# Appendix: Silicon consumption and silicide thickness from molar volumes

## Statement and conventions

A flat metal film M of thickness $h$ lies on silicon and reacts completely to the compound $\mathrm{MSi}_n$. The silicon consumed has depth $d$, and the silicide formed has thickness $T$:

$$
d = h\,\frac{n V_{\mathrm{Si}}}{V_{\mathrm M}}, \qquad
T = h\,\frac{V_{\mathrm{sil}}}{V_{\mathrm M}} . \tag{A1}
$$

The three volumes are defined as follows.

- $V_{\mathrm M}$ is the volume of the metal film per mole of M atoms.
- $V_{\mathrm{Si}}$ is the volume of silicon per mole of Si atoms.
- $V_{\mathrm{sil}}$ is the volume of the silicide per mole of formula units $\mathrm{MSi}_n$, each of which holds one M atom.

For a compound written $\mathrm M_p\mathrm{Si}_q$, these conventions give $n=q/p$, and $V_{\mathrm{sil}}$ is the volume per mole of $\mathrm M_p\mathrm{Si}_q$ divided by $p$.

The worked case is a model of a 10 nm Ni film converted to NiSi, so $n=1$. Its molar volumes are assumed: $V_{\mathrm M}$ = 6.6 cm³/mol, $V_{\mathrm{Si}}$ = 12.1 cm³/mol and $V_{\mathrm{sil}}$ = 14.6 cm³/mol. All thicknesses computed below are results of this model.

The first derivation compares the initial and final states. The second follows the moving interfaces and integrates their velocities.

## First derivation: inventory of atoms

Take a column of cross-section $A$ that runs through the film into the silicon. Its side walls are perpendicular to the film, and no atoms cross them. The column keeps its cross-section during the reaction.

**Metal.** Before the reaction the film in the column has volume $Ah$ and contains

$$
N_{\mathrm M} = \frac{A h}{V_{\mathrm M}} \tag{A2}
$$

moles of M. After the reaction all of this metal is in the silicide. One formula unit holds one M atom, so the silicide contains $N_{\mathrm M}$ moles of formula units. Its volume is $N_{\mathrm M}V_{\mathrm{sil}}$, and this equals $AT$. Hence

$$
T = \frac{N_{\mathrm M}V_{\mathrm{sil}}}{A} = h\,\frac{V_{\mathrm{sil}}}{V_{\mathrm M}} .
$$

**Silicon.** Each formula unit holds $n$ silicon atoms, so the silicide contains $nN_{\mathrm M}$ moles of Si. All of them come from the substrate, where they filled the volume $nN_{\mathrm M}V_{\mathrm{Si}}$. This volume equals $Ad$. Hence

$$
d = \frac{nN_{\mathrm M}V_{\mathrm{Si}}}{A} = h\,\frac{nV_{\mathrm{Si}}}{V_{\mathrm M}} .
$$

Both parts of (A1) are thereby obtained. The area cancels because it is the same before and after the reaction.

**Numbers.** The model film holds 9.12 × 10¹⁶ metal atoms per cm². With $n=1$ it takes up the same number of silicon atoms per cm². The consumed depth is $d$ = 18.3 nm, and the silicide thickness is $T$ = 22.1 nm.

**Conversion through an intermediate compound.** Suppose the film first becomes $\mathrm{MSi}_m$, with $0<m<n$ and molar volume $V_1$ per mole of M, and then becomes $\mathrm{MSi}_n$. The first stage consumes silicon of depth $hmV_{\mathrm{Si}}/V_{\mathrm M}$ and leaves a layer of thickness $h_1=hV_1/V_{\mathrm M}$. This layer holds $h_1/V_1$ moles of M per unit area, and each mole of M takes up a further $n-m$ moles of Si. The total depth is

$$
d = h\,\frac{mV_{\mathrm{Si}}}{V_{\mathrm M}}
+ h_1\,\frac{(n-m)V_{\mathrm{Si}}}{V_1}
= h\,\frac{nV_{\mathrm{Si}}}{V_{\mathrm M}} .
$$

The volume $V_1$ cancels. If the model film passes through $\mathrm M_2\mathrm{Si}$, then $m=1/2$, and the silicon consumed at the end of the first stage has depth 9.17 nm.

## Second derivation: moving interfaces

### Geometry and balance at an interface

Let $z$ point out of the wafer, with $z=0$ at the initial metal/silicon interface. The unreacted silicon is at rest. At time $t$ the layers are bounded by

- $z=a(t)$, the silicon/silicide interface,
- $z=b(t)$, the silicide/metal interface,
- $z=s(t)$, the free surface of the metal.

Initially $a=b=0$ and $s=h$. The silicide thickness during growth is $X=b-a$, the remaining metal thickness is $Y=s-b$, and the consumed silicon depth is $-a$. A dot denotes a time derivative.

Each layer has a fixed composition and a fixed molar volume. The molar concentrations are therefore $1/V_{\mathrm{Si}}$ for Si in silicon, $1/V_{\mathrm M}$ for M in the metal, and $1/V_{\mathrm{sil}}$ for M and $n/V_{\mathrm{sil}}$ for Si in the silicide. The continuity equation $\partial c/\partial t=-\partial J/\partial z$ with constant $c$ makes every molar flux $J$ uniform within its layer. Fluxes are measured in the frame of the resting silicon and are positive along $+z$.

Consider a thin box that travels with an interface of velocity $u$. Per unit area and time, $J^- - c^-u$ moles of a species enter it from below and $J^+ - c^+u$ moles leave it above. The interface stores no atoms, so

$$
J^- - c^-u = J^+ - c^+u . \tag{A3}
$$

### The balances

No metal leaves through the free surface. Condition (A3) at $z=s$ therefore gives the metal flux in the film as $\dot s/V_{\mathrm M}$.

Let $J_{\mathrm M}$ and $J_{\mathrm{Si}}$ be the fluxes in the silicide. At $z=a$ the silicon below contains no M and carries no flux, so

$$
0 = J_{\mathrm M}-\frac{\dot a}{V_{\mathrm{sil}}}, \qquad
-\frac{\dot a}{V_{\mathrm{Si}}} = J_{\mathrm{Si}}-\frac{n\dot a}{V_{\mathrm{sil}}} . \tag{A4}
$$

At $z=b$ the metal above contains no Si, so

$$
J_{\mathrm M}-\frac{\dot b}{V_{\mathrm{sil}}} = \frac{\dot s-\dot b}{V_{\mathrm M}}, \qquad
J_{\mathrm{Si}}-\frac{n\dot b}{V_{\mathrm{sil}}} = 0 . \tag{A5}
$$

These are four equations for the five quantities $\dot a,\dot b,\dot s,J_{\mathrm M},J_{\mathrm{Si}}$. One rate remains free, and it is taken to be the growth rate $\dot X=\dot b-\dot a$.

### Elimination of the fluxes

The first equation of (A4) gives $J_{\mathrm M}=\dot a/V_{\mathrm{sil}}$. Inserted into the first equation of (A5), it gives

$$
\frac{\dot a-\dot b}{V_{\mathrm{sil}}}=\frac{\dot s-\dot b}{V_{\mathrm M}}
\quad\Longrightarrow\quad
\dot Y=-\frac{V_{\mathrm M}}{V_{\mathrm{sil}}}\,\dot X . \tag{A6}
$$

The second equation of (A5) gives $J_{\mathrm{Si}}=n\dot b/V_{\mathrm{sil}}$. Inserted into the second equation of (A4), it gives

$$
-\frac{\dot a}{V_{\mathrm{Si}}}=\frac{n(\dot b-\dot a)}{V_{\mathrm{sil}}}
\quad\Longrightarrow\quad
-\dot a=\frac{nV_{\mathrm{Si}}}{V_{\mathrm{sil}}}\,\dot X . \tag{A7}
$$

### Integration to complete conversion

The coefficients in (A6) and (A7) are constant. Integration from $X=0$, $Y=h$, $a=0$ yields

$$
Y=h-\frac{V_{\mathrm M}}{V_{\mathrm{sil}}}X, \qquad
-a=\frac{nV_{\mathrm{Si}}}{V_{\mathrm{sil}}}X . \tag{A8}
$$

The metal is used up when $Y=0$. At that moment $X=hV_{\mathrm{sil}}/V_{\mathrm M}$, which is $T$. The second relation then gives $-a=hnV_{\mathrm{Si}}/V_{\mathrm M}$, which is $d$. This is (A1) again, and the form of $X(t)$ was not needed.

### Check with an explicit growth law

Let the growth obey $\dot X=\kappa/(X+\lambda)$ with constants $\kappa,\lambda>0$. With $X(0)=0$ the solution is

$$
X(t)=\sqrt{\lambda^2+2\kappa t}-\lambda ,
$$

and the metal is used up at

$$
t_{\mathrm f}=\frac{T(T+2\lambda)}{2\kappa} .
$$

The time integral of (A7) is

$$
d=\int_0^{t_{\mathrm f}}\frac{nV_{\mathrm{Si}}}{V_{\mathrm{sil}}}\,
\frac{\kappa\,dt}{\sqrt{\lambda^2+2\kappa t}}
=\frac{nV_{\mathrm{Si}}}{V_{\mathrm{sil}}}\,T
=h\,\frac{nV_{\mathrm{Si}}}{V_{\mathrm M}} .
$$

The constants $\kappa$ and $\lambda$ set the duration and drop out of the depth. For the assumed values $\kappa$ = 20 nm²/s and $\lambda$ = 5 nm, the model film is converted after 17.8 s.

The free surface sinks and the silicide/metal interface rises until they meet, when the metal is used up, while the silicon/silicide interface moves down into the wafer, quickly at first and then more slowly. The curves give the positions $s$, $b$ and $a$ against time for the 10 nm model film, with the molar volumes of the worked case, $\kappa$ = 20 nm²/s and $\lambda$ = 5 nm held fixed.

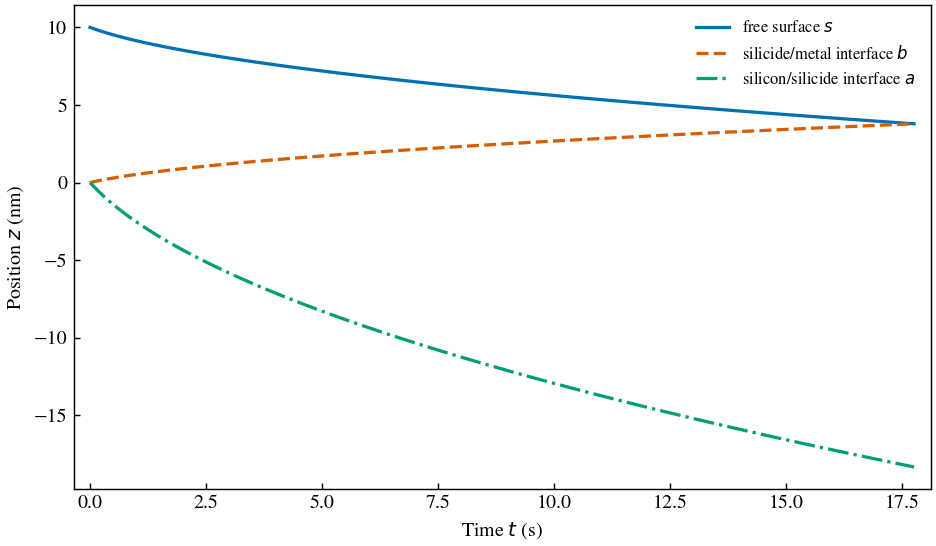

### Which species moves

The balances do not say which species diffuses through the silicide. Let the silicide lattice move with velocity $v$. The fluxes relative to the lattice are

$$
j_{\mathrm M}=J_{\mathrm M}-\frac{v}{V_{\mathrm{sil}}}=\frac{\dot a-v}{V_{\mathrm{sil}}},\qquad
j_{\mathrm{Si}}=J_{\mathrm{Si}}-\frac{nv}{V_{\mathrm{sil}}}=\frac{n(\dot b-v)}{V_{\mathrm{sil}}} .
$$

If M alone diffuses, $j_{\mathrm{Si}}=0$ gives $v=\dot b$ and $j_{\mathrm M}=-\dot X/V_{\mathrm{sil}}$. The metal flux points toward the silicon, and new silicide is added at the silicon interface. If Si alone diffuses, $j_{\mathrm M}=0$ gives $v=\dot a$ and $j_{\mathrm{Si}}=n\dot X/V_{\mathrm{sil}}$. New silicide is then added at the metal interface. Equations (A6) and (A7) hold in both cases, so $d$ and $T$ are the same.

## Surface level and silicon budget

After conversion the silicide extends from $z=-d$ to $z=T-d$. Its top therefore lies at

$$
z_{\mathrm{top}}=h\,\frac{V_{\mathrm{sil}}-nV_{\mathrm{Si}}}{V_{\mathrm M}} \tag{A9}
$$

relative to the initial silicon surface. The free surface has sunk by

$$
h-z_{\mathrm{top}}=h\,\frac{V_{\mathrm M}+nV_{\mathrm{Si}}-V_{\mathrm{sil}}}{V_{\mathrm M}} . \tag{A10}
$$

In the model the silicide top is 3.79 nm above the initial silicon surface and 6.21 nm below the initial metal surface. The sinking expresses the volume balance at fixed area: the silicide occupies less volume than the metal and silicon from which it formed.

Equation (A8) also describes the stack during the reaction. When a fraction $f$ of the metal has reacted, $Y=(1-f)h$, $X=fT$ and $-a=fd$. The free surface is at $s=Y+X+a$.

| $f$ | Metal left (nm) | Silicide (nm) | Silicon consumed (nm) | Free surface $s$ (nm) |
|---|---|---|---|---|
| 1/4 | 7.50 | 5.53 | 4.58 | 8.45 |
| 1/2 | 5.00 | 11.06 | 9.17 | 6.89 |
| 3/4 | 2.50 | 16.59 | 13.75 | 5.34 |
| 1 | 0 | 22.12 | 18.33 | 3.79 |

Now let the silicon be a layer of finite thickness $D$ on an inert insulator. Complete conversion to $\mathrm{MSi}_n$ requires $d\le D$, which limits the metal film to

$$
h\le D\,\frac{V_{\mathrm M}}{nV_{\mathrm{Si}}} . \tag{A11}
$$

For $D$ = 30 nm the limit in the model is 16.4 nm of metal. The 10 nm film satisfies it and leaves 11.7 nm of silicon under the silicide.

## What each route assumes

### Premises common to both routes

1. Atoms of M and Si are conserved, and none leave through the free surface.
2. The reaction is laterally uniform, the area is fixed, and there is no net lateral supply of atoms.
3. All the metal ends in $\mathrm{MSi}_n$, and enough silicon is present.
4. The layers are free of pores, and the molar volumes are those of the layers as they lie on the wafer.

### Premises of the inventory

The first route applies these premises to the initial and final states. It makes no assumption about the order of events, the diffusing species, the shape of the interfaces during the reaction or the number of intermediate compounds. The initial metal film and the final silicide are taken to be flat, so that a volume divided by the area is a thickness. If the consumed silicon has a rough lower boundary, $d$ is its depth averaged over the area.

### Premises of the moving interfaces

The second route adds premises about the course of the reaction:

- one silicide grows between metal and silicon, with flat, sharp interfaces;
- the composition and molar volume of each layer stay constant in space and time;
- M does not dissolve in the silicon, and Si does not dissolve in the metal;
- the interfaces store no atoms;
- the metal is used up after a finite time.

In return, this route gives the thicknesses at every stage of the reaction and the fluxes that accompany them.

### Changes when a common premise is relaxed

The mole count shows how (A1) changes when one premise is replaced and the others are kept.

**Pores in the silicide.** If pores fill a fraction $p$ of the silicide layer, it holds $(1-p)T/V_{\mathrm{sil}}$ moles of formula units per unit area. Equating this to $h/V_{\mathrm M}$ gives

$$
T=\frac{h}{1-p}\,\frac{V_{\mathrm{sil}}}{V_{\mathrm M}} ,
$$

while $d$ is unchanged, because the number of silicon atoms taken up is unchanged.

**Incomplete reaction.** If a fraction $f$ of the metal reacts and the rest is stripped, the silicide holds $fh/V_{\mathrm M}$ moles of M per unit area. Both $d$ and $T$ are multiplied by $f$.

**Lateral supply of metal.** In a self-aligned contact window, let metal from the film beside the window add $N_x$ moles of M per unit area, spread evenly over the window. The metal content becomes $h/V_{\mathrm M}+N_x$, so $h$ in (A1) is replaced by $h+N_xV_{\mathrm M}$. For $N_x>0$ both the consumed depth and the silicide thickness increase by the same factor, $1+N_xV_{\mathrm M}/h$.